TRANSFER LENGTH AND RESISTANCE OF A WRAP-AROUND CONTACT

Result to be derived, for a semiconductor body of cross-section A, contacted perimeter P and resistivity ρ, with contact resistivity ρc and contact length Lc:

  LT = √(ρc A/(ρ P)),  Rc = (ρ LT/A) coth(Lc/LT).

1. PREMISES AND CONVENTIONS

(a) The body fills 0 ≤ x ≤ Lc. Its cross-section does not change with x. ρ is homogeneous and isotropic, the state is steady, and Ohm's law holds: J = −∇φ/ρ.

(b) The metal is an equipotential. Potentials are measured from it, so φ = 0 in the metal.

(c) The interface is ohmic. The current density leaving the body through the contacted surface is φ/ρc, with φ taken just inside the semiconductor. ρc is uniform and has the unit Ω cm². Any uncontacted part of the side surface carries no normal current.

(d) A current I₀ > 0 enters at x = 0 and flows in the +x direction. The end face x = Lc passes no current.

(e) Transverse potential drops are small: the mean of φ over the contacted perimeter is set equal to its mean over the cross-section. Section 7 turns this premise into a condition on ρ, ρc and the dimensions of a rectangular body.

Definition: Rc = V(0)/I₀, where V(x) is the mean of φ over the cross-section at x. Rc therefore contains the interface and the part of the body under the metal. It contains nothing from x < 0.

2. TWO FIRST-ORDER EQUATIONS

Current along the body. Integrate Jx over the cross-section. Since the cross-section is the same at every x, the derivative can be taken outside the integral:

  I(x) = −(1/ρ) ∫ ∂φ/∂x dA = −(A/ρ) dV/dx.  (1)

Charge balance. Take a slice between x and x + dx. In the steady state, what enters and does not leave through the far side passes into the metal:

  I(x) − I(x + dx) = dx ∫ (φ/ρc) ds,

with the integral along the contacted perimeter. Let Vs be the mean of φ on that perimeter. Then

  dI/dx = −(P/ρc) Vs.  (2)

Up to here premise (e) has not been used. It now gives Vs = V. With the abbreviations

  r = ρ/A (resistance per length),  g = P/ρc (conductance per length),

the pair becomes

  dV/dx = −r I,  dI/dx = −g V.  (3)

3. TRANSFER LENGTH

Differentiate the first equation of (3) and insert the second:

  d²V/dx² = r g V = V/LT²,

  LT = 1/√(r g) = √(ρc A/(ρ P)).  (4)

Dimension: ρc/ρ is a length and A/P is a length, so LT is the geometric mean of two lengths.

The body's shape enters LT through A/P alone.

4. POTENTIAL AND CURRENT

Measure the distance from the sealed end. The general solution of the second-order equation is

  V = C cosh((Lc − x)/LT) + D sinh((Lc − x)/LT).

From (1), with the minus sign cancelled by the derivative of Lc − x,

  I = (A/(ρ LT)) [C sinh((Lc − x)/LT) + D cosh((Lc − x)/LT)].

Condition at x = Lc: I = 0. The sinh term vanishes there and cosh 0 = 1, so D = 0.

Condition at x = 0: I = I₀, so C = I₀ ρ LT/(A sinh(Lc/LT)).

Hence

  V(x) = I₀ (ρ LT/A) cosh((Lc − x)/LT)/sinh(Lc/LT),  (5)

  I(x) = I₀ sinh((Lc − x)/LT)/sinh(Lc/LT).  (6)

For Lc → ∞ at fixed x, (6) becomes I = I₀ exp(−x/LT). Over a distance LT the fraction 1 − 1/e of the current has then passed into the metal. This gives LT its name.

5. CONTACT RESISTANCE

Set x = 0 in (5) and divide by I₀. With u = Lc/LT,

  Rc = (ρ LT/A) coth u.  (7)

The prefactor has two further forms, both obtained by inserting (4):

  ρ LT/A = ρc/(P LT) = √(ρ ρc/(A P)).

Short contact, u → 0. Use coth u = 1/u + u/3 + …:

  Rc = ρc/(P Lc) + ⅓ ρ Lc/A + ….

The first term is the interface with the whole contacted area P Lc in parallel use. The second is one third of the resistance of the body under the metal.

Long contact, u → ∞. Here coth u → 1 and Rc → ρ LT/A. For finite length the relative excess over this limit is

  coth u − 1 = 2/(exp(2u) − 1).

An excess δ is therefore reached at Lc = (LT/2) ln(1 + 2/δ).

Effect of a longer contacted perimeter at fixed A, ρ, ρc and Lc. An inequality is needed first. For 0 < q < 1 and u > 0,

  1 < coth(q u)/coth u < 1/q.  (8)

Left part: coth decreases on the positive axis. Right part: the function u coth u increases, because

  d(u coth u)/du = (sinh u cosh u − u)/sinh² u

and sinh u cosh u = ½ sinh 2u > u. Thus q u coth(q u) < u coth u, which is the right part of (8).

Now compare perimeters P₁ < P₂. By (4), LT₂ = q LT₁ with q = √(P₁/P₂). Formula (7) gives

  Rc₁/Rc₂ = (1/q) coth(q u₂)/coth u₂,  u₂ = Lc/LT₂.

With (8),

  √(P₂/P₁) < Rc₁/Rc₂ < P₂/P₁.  (9)

The bounds hold for every contact length. The upper one is approached for short contacts and the lower one for long contacts.

6. ENERGY CHECK AND SPECIAL SHAPES

Energy. From (3), d(V I)/dx = −r I² − g V². Integrate from 0 to Lc and use I(Lc) = 0:

  V(0) I₀ = ∫ r I² dx + ∫ g V² dx.

The left side is I₀² Rc. The right side is the heat produced in the body plus the heat produced at the interface. Inserting (5) and (6), and using g (ρ LT/A)² = r, gives

  body:      ½ I₀² (ρ LT/A) (coth u − u/sinh² u),
  interface: ½ I₀² (ρ LT/A) (coth u + u/sinh² u).

The sum is I₀² Rc, as required. Dividing the first line by the sum gives the body's share, ½ (1 − 2u/sinh 2u). It is below one half for every finite length.

Fully wrapped cylinder of radius a. A = πa² and P = 2πa, so A/P = a/2 and

  LT = √(ρc a/(2ρ)),  Rc = (ρ LT/(πa²)) coth(Lc/LT).

Fully wrapped rectangle of thickness t and width w. A = t w and P = 2(t + w), so

  LT = √(ρc t w/(2ρ (t + w))).  (10)

Rectangle contacted on its top face. P = w, so LT = √(ρc t/ρ). With the sheet resistance ρ/t this is the planar transfer length √(ρc/(ρ/t)).

7. WHEN ARE TRANSVERSE DROPS SMALL?

Take the fully wrapped rectangle, |y| ≤ t/2 and |z| ≤ w/2, and drop premise (e). Write η = ρ/ρc, an inverse length. Charge conservation with constant ρ gives ∇²φ = 0. Premise (c) gives −∂φ/∂n = η φ on the side surface, with n the outward normal.

Modes. Products cos(k y) cos(l z) cosh(κ(Lc − x)) satisfy Laplace's equation if κ² = k² + l². They pass no current at x = Lc. The side conditions are

  k tan(k t/2) = η,  l tan(l w/2) = η.

Let k₀ and l₀ be the smallest positive roots, and set p = k₀t/2, s = l₀w/2. Then

  p tan p = η t/2,  s tan s = η w/2,  0 < p, s < π/2.  (11)

The slowest decay constant is κ₀ = √(4p²/t² + 4s²/w²).

Comparison with LT. On (0, π/2) tan p > p, so p² < η t/2 and s² < η w/2. Hence

  κ₀² < 2η/t + 2η/w = η P/A = 1/LT²,

and the decay length 1/κ₀ exceeds LT. For the size of the difference expand p tan p = p² + p⁴/3 + … and invert:

  p² = η t/2 − (η t/2)²/3 + …,

and likewise for s with w. Adding both contributions to κ₀²,

  κ₀² = (1/LT²) (1 − ⅔ ηA/P + …),
  1/κ₀ = LT (1 + ⅓ ηA/P + …).  (12)

The expansion parameters are η t/2 and η w/2.

Resistance. Let the current density at x = 0 be uniform, Jx = I₀/A. This entry condition is even in y and z, so even modes suffice. They form a complete orthogonal set for even functions (Sturm–Liouville theorem). Denote the thickness modes by Yn = cos(kn y) and the width modes by Zm = cos(lm z), and let ⟨ ⟩ be the mean over thickness or width. Expand the constant 1:

  1 = Σ cn Yn with cn = ⟨Yn⟩/⟨Yn²⟩,  1 = Σ dm Zm with dm = ⟨Zm⟩/⟨Zm²⟩.

The potential that meets all conditions is

  φ = (ρ I₀/A) Σ cn dm Yn Zm cosh(κnm(Lc − x))/(κnm sinh(κnm Lc)),

with κnm² = kn² + lm². Its x-derivative at x = 0 reproduces Jx = I₀/A term by term. Averaging φ over the entry plane gives

  R = (ρ/A) Σ fn Fm coth(κnm Lc)/κnm,  fn = ⟨Yn⟩²/⟨Yn²⟩,  Fm = ⟨Zm⟩²/⟨Zm²⟩.

The weights are positive. Averaging the expansions of 1 gives Σ fn = 1 and Σ Fm = 1. The function coth(κ Lc)/κ decreases with κ, and κ₀ is the smallest κnm. Replacing every term's function by its largest value bounds R from above. Keeping the first term bounds it from below:

  f₀ F₀ R₀ < R < R₀,  R₀ = (ρ/(A κ₀)) coth(κ₀ Lc).  (13)

The weight of the first thickness mode follows from ⟨Y₀⟩ = sin p/p and ⟨Y₀²⟩ = ½ (1 + sin p cos p/p):

  f₀ = 2 sin² p/(p (p + sin p cos p)) = 1 − p⁴/45 + ….

F₀ is the same function of s.

Link to (7). R₀ is formula (7) with LT replaced by 1/κ₀. Put q = κ₀ LT < 1 in (8):

  1/q < R₀/Rc < 1/q².

Together with (13),

  f₀ F₀/q < R/Rc < 1/q².  (14)

Let η t → 0 and η w → 0. Then p and s → 0, f₀ and F₀ → 1, and q → 1. Both bounds tend to 1, so R/Rc → 1 for every contact length. For the wrapped rectangle with uniform entry current, premise (e) is thus justified by ρ t/(2ρc) ≪ 1 and ρ w/(2ρc) ≪ 1.

Cylinder. The same separation gives modes J₀(kr) with decay constant k and the condition k J₁(ka) = η J₀(ka), where J₀ and J₁ are Bessel functions. For small ka, J₁(ka)/J₀(ka) → ka/2, hence k² → 2η/a = 1/LT². This agrees with the cylinder formula of Section 6.

8. NUMERICAL ILLUSTRATION: NANOSHEET CONTACTED ALL ROUND

Model of a doped Si nanosheet, t = 5 nm and w = 30 nm, wrapped over Lc = 15 nm. Assumed parameters: ρ = 5 × 10⁻⁴ Ω cm and ρc = 2 × 10⁻⁹ Ω cm². The resistances below are those of this model.

Geometry:
  A = t w = 150 nm²
  P = 2(t + w) = 70 nm
  A/P = 2.14 nm

Transfer length from (10), with ρc/ρ = 40 nm:
  LT = 9.26 nm,  u = Lc/LT = 1.62

Resistance from (7):
  ρ LT/A = 309 Ω
  coth u = 1.08
  Rc = 333.8 Ω

The interface term ρc/(P Lc) alone would be 190 Ω. The body's share of the heat is 37.3 percent.

Top face alone, same premises: LT = 14.1 nm and Rc = 600 Ω. The ratio to the wrapped contact is 1.80. It lies between √(P/w) = 1.53 and P/w = 2.33, as (9) demands.

How far does a longer contact lower the resistance? The plot shows Rc from (7) against Lc for the wrapped sheet and for the top face alone, with t = 5 nm, w = 30 nm, ρ = 5 × 10⁻⁴ Ω cm and ρc = 2 × 10⁻⁹ Ω cm² held fixed. The wrapped contact follows its interface term ρc/(P Lc) while Lc is well below LT, then levels off although that term keeps falling; the top contact stays higher throughout, by a factor that shrinks as Lc grows.

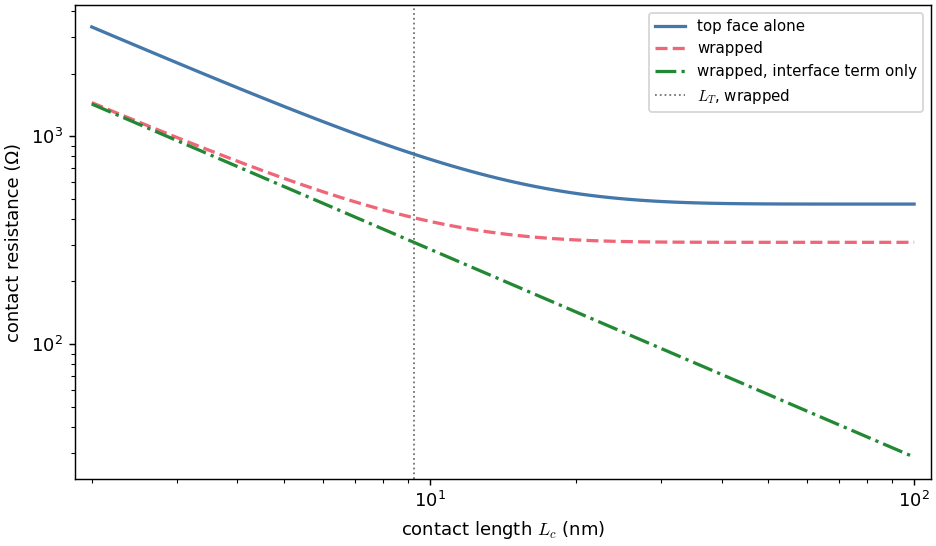

Transverse drops in the wrapped sheet:
  ρ t/(2ρc) = 0.0625,  ρ w/(2ρc) = 0.375
  roots of (11): p = 0.247, s = 0.577
  decay length 1/κ₀ = 9.419 nm; the first-order form (12) gives 9.424 nm

In the slowest mode the potential at the middle of a side edge, y = 0 and z = w/2, is cos s = 0.838 times that on the axis. The bounds (13) for uniform entry current are

  340.1 Ω < R < 341.0 Ω.

Formula (7) therefore lies below the three-dimensional resistance of the model by between 1.9 and 2.1 percent.